## Why does deuteration slow a radiationless transition when it raises the Huang–Rhys factor?

I am modelling the radiationless decay of the $^5D_0$ level of Eu$^{3+}$ in H$_2$O and in D$_2$O, with the O–H or O–D stretches taking up the electronic energy. I would like to use the energy-gap law,

$$k\propto e^{-S}\exp\left(-\frac{\gamma\,\Delta E}{\hbar\omega}\right),\qquad \gamma=\ln\frac{\Delta E}{S\hbar\omega}-1 .$$

When I replace H by D, the frequency $\omega$ goes down and the Huang–Rhys factor $S$ goes up. A larger $S$ should make it easier to create many quanta, so why should the rate fall? Do I need a separate $\gamma$ for each isotope? I would like to see $k_H/k_D$ derived from the Hamiltonian, prefactor included, and to know how it depends on the gap $\Delta E$.

---

## Answer

One $\gamma$ serves both isotopes, because the product $S\hbar\omega$ is fixed by the potential energy surfaces and contains no mass. Deuteration raises $S$, but it raises the number of quanta needed to fill the gap by the same factor, and the second change outweighs the first in the exponent. The ratio of rates is Eq. (15) below.

### 1. Premises and conventions

**P1. States.** There are two electronic states, an initial state $i$ and a final state $f$, each with its own potential energy surface. The minimum of $f$ lies an energy $\Delta E>0$ below the minimum of $i$.

**P2. Vibrations.** The energy is taken up by $N$ independent harmonic stretches with coordinates $q_j$. All have the same reduced mass $\mu$ and, in both electronic states, the same force constant $K$, so their angular frequency is $\omega=\sqrt{K/\mu}$. In state $f$ the equilibrium position of stretch $j$ is shifted by $d_j$. With $T$ the kinetic energy of the stretches, the vibrational Hamiltonians are

$$H_i=T+\sum_j \tfrac12Kq_j^2,\qquad H_f=T+\sum_j \tfrac12K(q_j-d_j)^2-\Delta E. \tag{1}$$

**P3. Isotope substitution.** Replacing H by D in all the stretches raises the reduced mass from $\mu_H$ to $\mu_D$. The surfaces do not depend on nuclear mass (the Born–Oppenheimer premise), so $K$, the $d_j$ and $\Delta E$ are unchanged.

**P4. Coupling.** The two states are coupled by a constant matrix element $V$, taken real, which depends neither on the $q_j$ nor on the isotope.

**P5. Initial condition.** Before the transition every stretch is in its vibrational ground state.

**P6. Rate.** The surroundings broaden each final vibrational level into a line $g(\varepsilon)$ of unit area that vanishes for $|\varepsilon|>\hbar\omega/2$. The coupling is weak enough for Fermi's golden rule to apply: the decay is slow compared with the dephasing that broadens the line.

**P7. Envelope.** The quantity compared between the isotopes is the smooth envelope of the golden-rule rate as a function of the gap, constructed in section 4.

Logarithms are natural, and the isotope change is measured by

$$\rho=\frac{\omega_H}{\omega_D}=\sqrt{\frac{\mu_D}{\mu_H}}>1. \tag{2}$$

### 2. The Franck–Condon weights

By P4 the matrix element between two vibronic states is $V$ times a vibrational overlap. Start with one stretch and drop its index. The lowering operator of the initial oscillator is

$$a=\sqrt{\frac{\mu\omega}{2\hbar}}\,q+\sqrt{\frac{\hbar}{2\mu\omega}}\,\frac{\partial}{\partial q}.$$

The lowering operator $b$ of the final oscillator has the same form with $q-d$ in place of $q$. Hence $b=a-\beta$, where $\beta=d\sqrt{\mu\omega/2\hbar}$. The initial ground state obeys $a|0_i\rangle=0$, and therefore

$$b\,|0_i\rangle=-\beta\,|0_i\rangle. \tag{3}$$

Project this on the final level $\langle n_f|$ and use $\langle n_f|b=\sqrt{n+1}\,\langle (n+1)_f|$. The result is a recurrence for the overlaps,

$$\sqrt{n+1}\,\langle (n+1)_f|0_i\rangle=-\beta\,\langle n_f|0_i\rangle ,$$

which is solved by $\langle n_f|0_i\rangle=(-\beta)^n\langle 0_f|0_i\rangle/\sqrt{n!}$. The final levels form a complete set, so the squared overlaps add up to one. This fixes $|\langle 0_f|0_i\rangle|^2=e^{-\beta^2}$. With the index restored,

$$|\langle n_f|0_i\rangle|_j^2=e^{-s_j}\frac{s_j^{\,n}}{n!},\qquad s_j=\beta_j^2=\frac{\mu\omega d_j^2}{2\hbar}. \tag{4}$$

For $N$ independent stretches the squared overlap is a product of such factors. All final states with the same total number of quanta $n=n_1+\dots+n_N$ have the same energy, so their weights can be added. The multinomial theorem does the sum:

$$P_n=\sum_{n_1+\dots+n_N=n}\ \prod_j e^{-s_j}\frac{s_j^{\,n_j}}{n_j!}=e^{-S}\frac{S^n}{n!},\qquad S=\sum_j s_j. \tag{5}$$

The whole set of stretches thus acts like a single oscillator whose Huang–Rhys factor $S$ is the sum of the individual ones.

### 3. What deuteration changes and what it leaves alone

Multiply $S$ by the vibrational quantum and use $\mu\omega^2=K$:

$$S\hbar\omega=\sum_j\tfrac12\mu\omega^2d_j^2=\tfrac12K\sum_j d_j^2\equiv\lambda. \tag{6}$$

This is the reorganisation energy, the energy by which the final surface at the initial geometry lies above its own minimum. It is built from $K$ and the $d_j$, so by P3 it is the same for both isotopes.

The zero-point energy is $N\hbar\omega/2$ in each electronic state, because P2 gives both the same frequency. It cancels in the difference. The gap between the two vibrational ground levels is therefore $\Delta E$ for either isotope.

Define the gap in units of the quantum, $p=\Delta E/\hbar\omega$, and in units of the reorganisation energy, $x=\Delta E/\lambda$. Both $S$ and $p$ are a mass-independent energy divided by $\hbar\omega$, so

$$S_D=\rho S_H,\qquad p_D=\rho\,p_H,\qquad \frac{p_D}{S_D}=\frac{p_H}{S_H}=x. \tag{7}$$

From here on I take $x>1$, a gap larger than the reorganisation energy.

The weights (5) obey $nP_n=SP_{n-1}$. Summing this over $n$ gives $\langle n\rangle=S$, and using it twice gives $\langle n(n-1)\rangle=S^2$, so the variance of $n$ is $S$. The vibrational energy $E_v=n\hbar\omega$ then has the mean and variance

$$\langle E_v\rangle=\lambda,\qquad \langle E_v^2\rangle-\langle E_v\rangle^2=S(\hbar\omega)^2=\lambda\hbar\omega. \tag{8}$$

Deuteration leaves the centre of the Franck–Condon distribution where it was and divides its variance by $\rho$. On an energy scale the distribution becomes narrower, although $S$ has grown. The transition needs the weight at $E_v=\Delta E$, which lies above the centre.

### 4. From the golden rule to the envelope

The final level with $n$ quanta lies $n\hbar\omega-\Delta E$ above the initial level. By P4 to P6 the golden-rule rate is

$$k_{\rm GR}(\Delta E)=\frac{2\pi V^2}{\hbar}\sum_{n=0}^\infty P_n\,g(\Delta E-n\hbar\omega). \tag{9}$$

As a function of the gap this is a row of peaks, one for each $n$. Average it over a window of width $\hbar\omega$ centred on the peak at $n\hbar\omega$. By P6 the window contains the whole of that line and nothing of the others. Since the line has unit area, its shape drops out:

$$\frac1{\hbar\omega}\int_{(n-1/2)\hbar\omega}^{(n+1/2)\hbar\omega}k_{\rm GR}(E)\,dE=\frac{2\pi V^2}{\hbar}\,\frac{P_n}{\hbar\omega}. \tag{10}$$

The factor $1/\hbar\omega$ is the number of peaks per unit energy. It depends on the isotope and has to be carried along.

Equation (10) gives averaged rates at gaps that are whole multiples of $\hbar\omega$. These gaps differ between H and D, so a comparison at one common gap requires a continuation of $P_n$ to non-integer argument. The weights satisfy $P_{n+1}/P_n=S/(n+1)$. This ratio falls with $n$, so $\ln P_n$ is concave. I require the continuation $P(p)$ to keep both the recurrence and the concavity.

Then the function $G(p)=e^{-S}S^p/P(p)$ obeys $G(0)=1$ and $G(p+1)=(p+1)G(p)$, and its logarithm is convex. By the Bohr–Mollerup theorem these three properties imply $G(p)=\Gamma(p+1)$. The envelope of P7 is therefore

$$\bar k=\frac{2\pi V^2}{\hbar}\,\frac{P(p)}{\hbar\omega},\qquad P(p)=\frac{e^{-S}S^p}{\Gamma(p+1)}. \tag{11}$$

### 5. The gap law

Binet's form of Stirling's formula, valid for $p>0$, reads

$$\ln\Gamma(p+1)=p\ln p-p+\tfrac12\ln(2\pi p)+r(p),\qquad r(p)=2\int_0^\infty\frac{\arctan(t/p)}{e^{2\pi t}-1}\,dt. \tag{12}$$

The remainder can be bounded with the integral $\int_0^\infty t\,dt/(e^{2\pi t}-1)=1/24$. For $r$ itself use $0<\arctan(t/p)<t/p$. For its derivative use $-\partial_p\arctan(t/p)=t/(p^2+t^2)$, which lies between $0$ and $t/p^2$. This gives

$$0<r(p)<\frac1{12p},\qquad 0<-r'(p)<\frac1{12p^2}. \tag{13}$$

Insert (12) into the logarithm of $P(p)$ and collect the terms proportional to $p$:

$$\ln P(p)=-S-p\left(\ln\frac pS-1\right)-\tfrac12\ln(2\pi p)-r(p).$$

The bracket is the $\gamma$ of your question. The third term contributes a factor $1/\sqrt{2\pi p}$, which combines with the factor $2\pi/\hbar\omega$ of (11) to give $\sqrt{2\pi/(\hbar\omega\,\Delta E)}$. So $\bar k=k\,e^{-r(p)}$, where

$$k=\frac{V^2}{\hbar}\sqrt{\frac{2\pi}{\hbar\omega\,\Delta E}}\;e^{-S}\exp\left(-\frac{\gamma\,\Delta E}{\hbar\omega}\right),\qquad \gamma=\ln\frac{\Delta E}{\lambda}-1. \tag{14}$$

This is the energy-gap law with its prefactor. By (13), $\ln k$ exceeds the logarithm of the envelope by less than $1/(12p)$. Because $p/S=\Delta E/\lambda$, the coefficient $\gamma$ depends on the gap and the reorganisation energy but **not on the isotope**.

### 6. The isotope ratio

Take the logarithm of (14) and separate the terms that contain the mass:

$$\ln k=\ln\left(\frac{V^2}{\hbar}\sqrt{\frac{2\pi}{\hbar\omega_H\Delta E}}\right)-\frac12\ln\frac{\omega}{\omega_H}-S-\frac{\gamma\,\Delta E}{\hbar\omega}.$$

Here $\omega_H$ serves as a fixed reference frequency, and rates are expressed in any one fixed unit. By P3 and P4 the first term is common to both isotopes, and so is $\gamma$. Subtracting the expression for D from the one for H gives

$$\boxed{\;\ln\frac{k_H}{k_D}=\gamma\,\Delta E\left(\frac1{\hbar\omega_D}-\frac1{\hbar\omega_H}\right)+(S_D-S_H)+\frac12\ln\frac{\omega_D}{\omega_H}\;} \tag{15}$$

The first term equals $\gamma\,(p_D-p_H)$, and it is positive when $\gamma>0$, that is, when $\Delta E>e\lambda$. The second comes from the factor $e^{-S}$ and is positive. The third comes from the prefactor and is negative: the closer spacing of the peaks favours D by a factor $\rho$, of which the Stirling factor $1/\sqrt{2\pi p}$ takes back $\sqrt\rho$.

For a shorter form, collect the whole exponent of (14) into one quantity,

$$A=\gamma p+S=p\ln\frac pS-p+S=S\,\varphi(x),\qquad \varphi(x)=x\ln x-x+1. \tag{16}$$

By (7), $x$ is common to both isotopes while $S$ scales with $\rho$, so $A_D=\rho A_H$. Deuteration raises the suppression factor $e^{-A}$ to the power $\rho$. Writing $L$ for the logarithm of the ratio, (15) becomes

$$L\equiv\ln\frac{k_H}{k_D}=(\rho-1)A_H-\tfrac12\ln\rho. \tag{17}$$

The ratio of the envelopes themselves follows from $\bar k=k\,e^{-r}$, which gives $\ln(\bar k_H/\bar k_D)=L-[r(p_H)-r(p_D)]$. Integrating the second inequality of (13) from $p_H$ to $p_D$ bounds the difference:

$$0<L-\ln\frac{\bar k_H}{\bar k_D}<\frac1{12}\left(\frac1{p_H}-\frac1{p_D}\right)=\frac{\rho-1}{12\rho\,p_H}. \tag{18}$$

### 7. Why the larger Huang–Rhys factor loses

Treat $A$ in (16) as a function of the two variables $S$ and $p$. Its partial derivatives are $\partial A/\partial S=1-p/S$ and $\partial A/\partial p=\ln(p/S)$. A change of mass moves both variables, with $d\ln S=d\ln p=\tfrac12\,d\ln\mu$. Therefore

$$2\,\frac{dA}{d\ln\mu}=\underbrace{-(p-S)}_{\text{larger }S}+\underbrace{p\ln x}_{\text{more quanta}}=S\,\varphi(x). \tag{19}$$

The first term is the effect you describe. It is negative for $x>1$, so by itself it would lower the exponent and speed up the decay. The second term is the cost of creating more quanta. Since $\varphi(1)=0$ and $\varphi'(x)=\ln x$, the function $\varphi$ has its minimum at $x=1$ and is positive on both sides of it. The second term is thus the larger one for every $x>1$.

The prefactor still favours D, so the sign of $L$ needs one more step. Because $\ln\rho<\rho-1$, Eq. (17) gives $L>(\rho-1)(A_H-\tfrac12)$. Hence $A_H\ge\tfrac12$ is sufficient for $k_H>k_D$. In the opposite limit $\Delta E\to\lambda$ the exponent vanishes, and the ratio of the rates (14) tends to $\rho^{-1/2}$, which is less than one.

### 8. Dependence on the gap

Equation (15) looks linear in $\Delta E$, but $\gamma$ contains the gap as well. Differentiating at fixed $\lambda$ and fixed frequencies gives

$$\frac{dL}{d\Delta E}=\frac{\rho-1}{\hbar\omega_H}\,\ln\frac{\Delta E}{\lambda},\qquad \frac{d^2L}{d\Delta E^2}=\frac{\rho-1}{\hbar\omega_H\,\Delta E}. \tag{20}$$

The slope contains $\ln x=\gamma+1$ in place of $\gamma$. Both derivatives are positive for $x>1$, so $L$ rises with the gap and curves upward. At large gap it grows as $\Delta E\ln(\Delta E/\lambda)$.

To see in what sense the growth is nearly linear, choose a reference gap $\Delta E_0$, with corresponding values $p_0$ (for H), $x_0$ and $L_0$. Put $\Delta E=(1+u)\Delta E_0$. Substituting $p_H=(1+u)p_0$ in (16) and (17) gives

$$L=L_0+(\rho-1)\,p_0\left[u\ln x_0+\varphi(1+u)\right]. \tag{21}$$

The term $u\ln x_0$ describes the tangent at the reference gap. The rest is $\varphi(1+u)=(1+u)\ln(1+u)-u$. It is non-negative, and it is at most $u^2$ because $\ln(1+u)\le u$. The departure from the tangent, divided by the magnitude of the change along the tangent, is therefore at most $|u|/\ln x_0$. So $L$ is nearly linear over any range of gaps with $|u|\ll\ln x_0$.

### 9. If a stretch supplies the coupling

Premise P4 can be relaxed without repeating the derivation. Let the coupling come from one additional stretch $Q$, which has the same $K$ and $\mu$, is undisplaced, and starts in its ground state. Consider two forms of the coupling operator: $V'Q$, and the nonadiabatic form $-(\hbar^2\eta/\mu)\,\partial/\partial Q$. The electronic coefficients $V'$ and $\eta$ are taken to be constant and independent of the isotope.

Both operators are linear in the ladder operators of $Q$, so each creates one quantum in that stretch. The oscillator matrix elements are $|\langle1|Q|0\rangle|^2=\hbar/2\mu\omega$ and $|\langle1|\partial_Q|0\rangle|^2=\mu\omega/2\hbar$. With $\omega=\sqrt{K/\mu}$, the factor $V^2$ is replaced in the two cases by

$$\frac{\hbar V'^2}{2K^{1/2}\mu^{1/2}}\qquad\text{or}\qquad\frac{\hbar^3\eta^2K^{1/2}}{2\mu^{3/2}}. \tag{22}$$

For $\Delta E>\hbar\omega_H$, the displaced stretches now take up $p-1$ quanta. The recurrence of section 4 gives $P(p-1)=(p/S)P(p)=xP(p)$, and the factor $x$ cancels between the isotopes. What remains is the mass dependence of (22). It adds $\ln\rho$ to $\ln(\bar k_H/\bar k_D)$ in the first case and $3\ln\rho$ in the second. Neither addition depends on the gap, so the slope and the curvature are unaffected.

### 10. Lifetimes and range of validity

Suppose the initial state also decays through other channels, such as emission of light, with a total rate $k_0$ that is the same for both isotopes. The lifetime is then $\tau=1/(k_0+k)$, and

$$\frac{\tau_D}{\tau_H}=\frac{k_0+k_H}{k_0+k_D}=w+(1-w)\,\frac{k_H}{k_D},\qquad w=\frac{k_0}{k_0+k_D}. \tag{23}$$

The lifetime ratio is a weighted mean of $1$ and $k_H/k_D$, so it lies between them. The competing rate drops out of the difference $1/\tau_H-1/\tau_D=k_H-k_D$.

Equation (15) holds under P1 to P7: harmonic stretches of one frequency, surfaces and coupling that do not depend on the isotope, a vibrational ground state to start from, and golden-rule decay. It compares envelopes, to within the bound (18). The rate (9) at one sharply defined gap depends in addition on the line shape $g$ and on the distance of that gap from the nearest multiple of $\hbar\omega$.

### 11. Numerical illustration: a model of Eu³⁺ ⁵D₀ in H₂O and D₂O

Let $i$ stand for the $^5D_0$ level and $f$ for a single lower $^7F_J$ level, with the constant coupling of P4. The following parameters are assumed round values, so the results belong to the model and are not data on the real ion:

- a gap $\Delta E/hc$ of 12000 cm⁻¹;
- an O–H quantum $\hbar\omega_H/hc$ of 3500 cm⁻¹;
- a set of 18 stretches, each displaced by 0.01 Å;
- a coupling $V/hc$ of 1 cm⁻¹;
- a competing decay rate $k_0$ of 200 s⁻¹.

Treat each stretch as a diatomic oscillator, with masses of 15.995 amu for O, 1.008 amu for H and 2.014 amu for D. The reduced masses are then 0.9482 amu and 1.789 amu, which gives $\rho$ = 1.373.

The force constant $K=\mu_H\omega_H^2$ is 684 N/m, and (6) gives a reorganisation energy $\lambda/hc$ of 310 cm⁻¹. Hence $x$ = 38.7 and $\gamma$ = 2.66 for both isotopes. The quantities that differ are these:

| Quantity | H₂O | D₂O |
|---|---|---|
| $\hbar\omega/hc$ (cm⁻¹) | 3500 | 2548 |
| $S$ | 0.0886 | 0.122 |
| $p$ | 3.43 | 4.71 |
| $A$ | 9.194 | 12.63 |
| $k$ from (14) (s⁻¹) | 7400 | 280 |
| $\tau$ (ms) | 0.132 | 2.08 |

The three terms of (15) are, in order, 3.401, 0.033 and -0.159, so the first term is the largest. Their sum is $L$ = 3.275. Keeping the gamma function of (11) lowers this by 0.00657, within the bound of 0.00661 set by (18).

To test the linearity, move the gap down and up by a quarter with the other parameters fixed:

| Gap (cm⁻¹) | $L$ from (15) | Tangent from (21) | $k_H/k_D$ |
|---|---|---|---|
| 9000 | 2.149 | 2.105 | 8.57 |
| 12000 | 3.275 | 3.275 | 26.4 |
| 15000 | 4.482 | 4.445 | 88.4 |

Both outer values lie above the tangent. The departures are 3.7% and 3.2% of the change along it, below the limit $|u|/\ln x_0$ of 6.8%.

The upward bend of $L$ is slight across the three tabulated gaps and becomes plain only farther out, where the curve lifts away from its tangent on both sides. The plot shows (15) against the gap, together with the tangent at 12000 cm⁻¹, with $\hbar\omega_H/hc$ = 3500 cm⁻¹, $\lambda/hc$ = 310 cm⁻¹ and $\rho$ = 1.373 held fixed. Over the whole range $L$ is positive and rising, so the wider the gap, the larger the factor by which deuteration slows the decay.

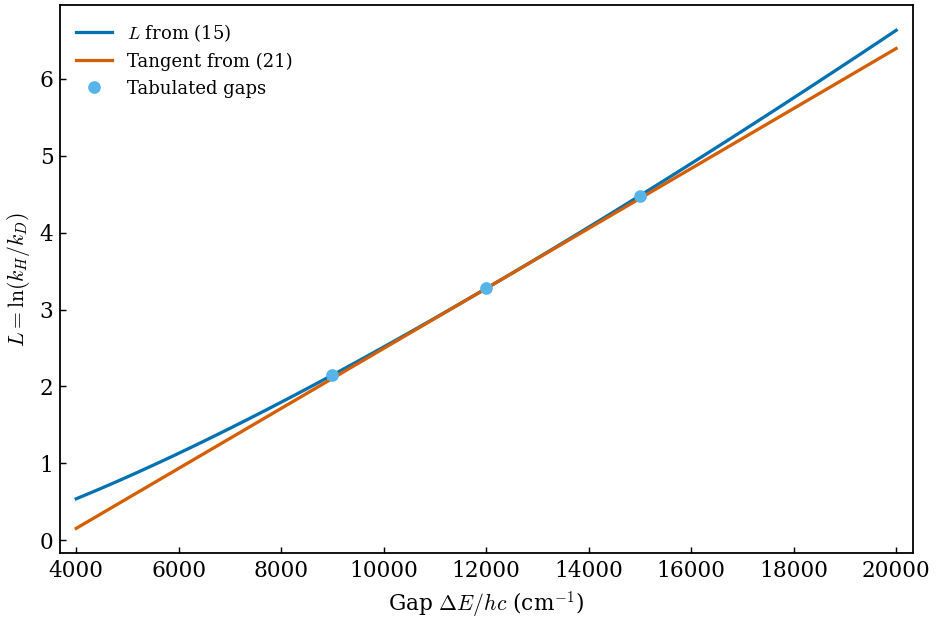

At the central gap, deuteration slows the radiationless decay of the model by a factor of **26.4**, whatever the value of $V$ within P6. With the assumed coupling and competing rate, (23) turns this into a lifetime that is 15.8 times as long in D₂O as in H₂O.